# Choosing a temperature for singly occupied dangling bonds

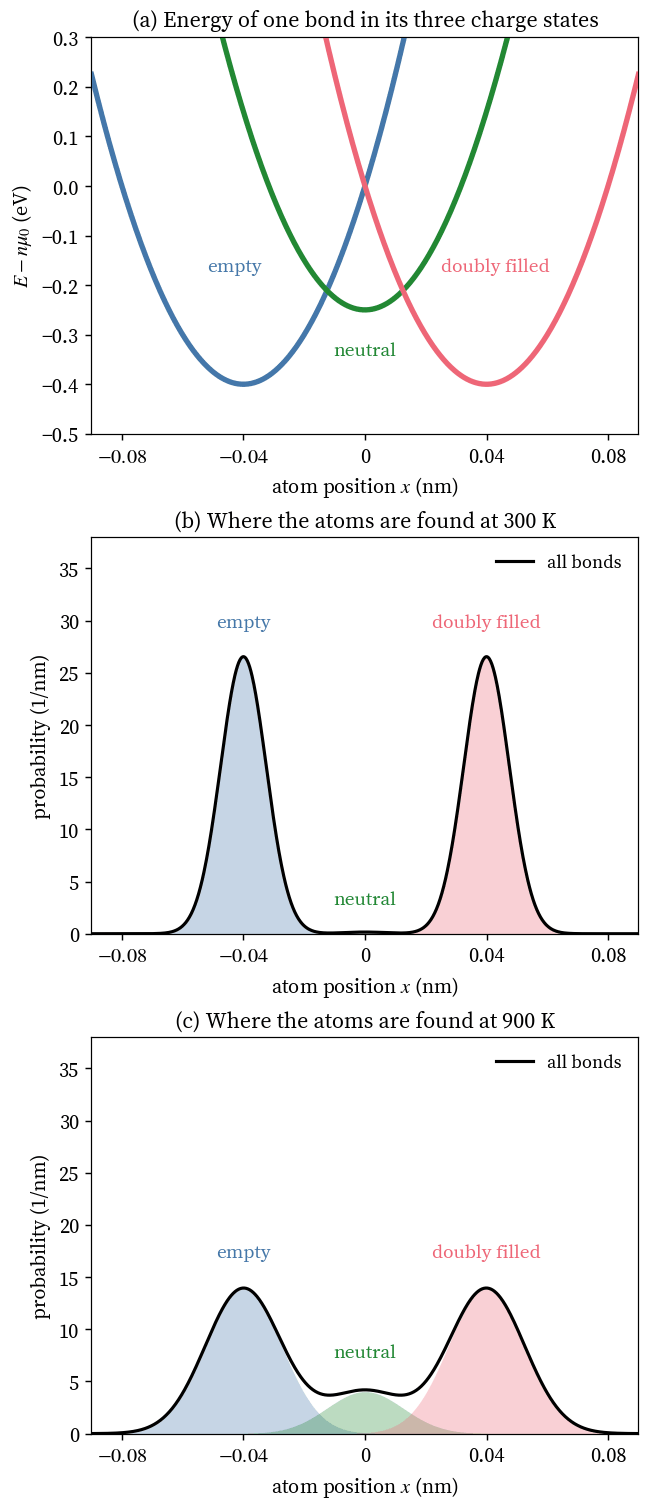

**Need.** A surface reaction works only at dangling bonds that hold one electron. At least one bond in ten must be in this neutral state at equilibrium. Choose between 300 K and 900 K.

The bonds follow a model with round parameters for a strongly relaxing surface atom. They are independent of each other, and the Fermi level is held at $\mu_0$, where empty and doubly filled bonds are equally favourable.

**Panel (a): the price.** Compare the floors of the curves. The green floor lies above the other two by $\Delta = 0.15$ eV. This is what a bond pays for being neutral, after its atom has relaxed. The sideways shifts of the outer curves show the relaxation that makes those charge states cheaper, despite the repulsion between two electrons on one bond.

**Panel (b): the price at 300 K.** Here $k_BT = 0.026$ eV, so $\Delta$ is almost six times the thermal energy. Look for green under the black line at $x=0$. The surface can have an average of one electron per bond while almost no bond holds exactly one. This setting fails.

**Panel (c): the price at 900 K.** The three curves in (a) have the same curvature, so the three shaded peaks have the same width, and their heights can stand in for their areas. Read the top of each shaded peak, not the black line, which also includes the tails of the neighbours. Divide the green height by the sum of all three. The result is about one in eight, so this setting passes.

**Margin in temperature.** A neutral bond has two spin orientations, while the empty and filled states have one each. The neutral fraction is therefore

$$p=\frac{2e^{-\Delta/k_BT}}{2+2e^{-\Delta/k_BT}}=\frac{1}{1+e^{\Delta/k_BT}}.$$

Setting $p=0.10$ requires $e^{\Delta/k_BT}=9$, so

$$T_{\min}=\frac{0.15\ \text{eV}}{k_B\ln 9}\approx 790\ \text{K}.$$

Independent bonds can cool by about 110 K before the requirement is missed.

**Margin in energy.** At 900 K, the largest allowed price is $k_BT\ln 9 = 0.17$ eV, which leaves only 0.02 eV to spare. Attraction between an empty and a filled bond can use this up. At a spacing of 3.16 nm it is roughly 0.07 eV per pair, or 0.035 eV per bond, which is already too much. The attraction falls inversely with distance, so the pair estimate uses up the whole margin at about 5.4 nm. At 20 nm it adds only 0.006 eV to the price, which raises $T_{\min}$ to about 820 K.

**Choice.** Run the reaction at 900 K and keep the bonds at least 20 nm apart. The estimated margin is then about 80 K. The spacing belongs in the specification as much as the temperature does.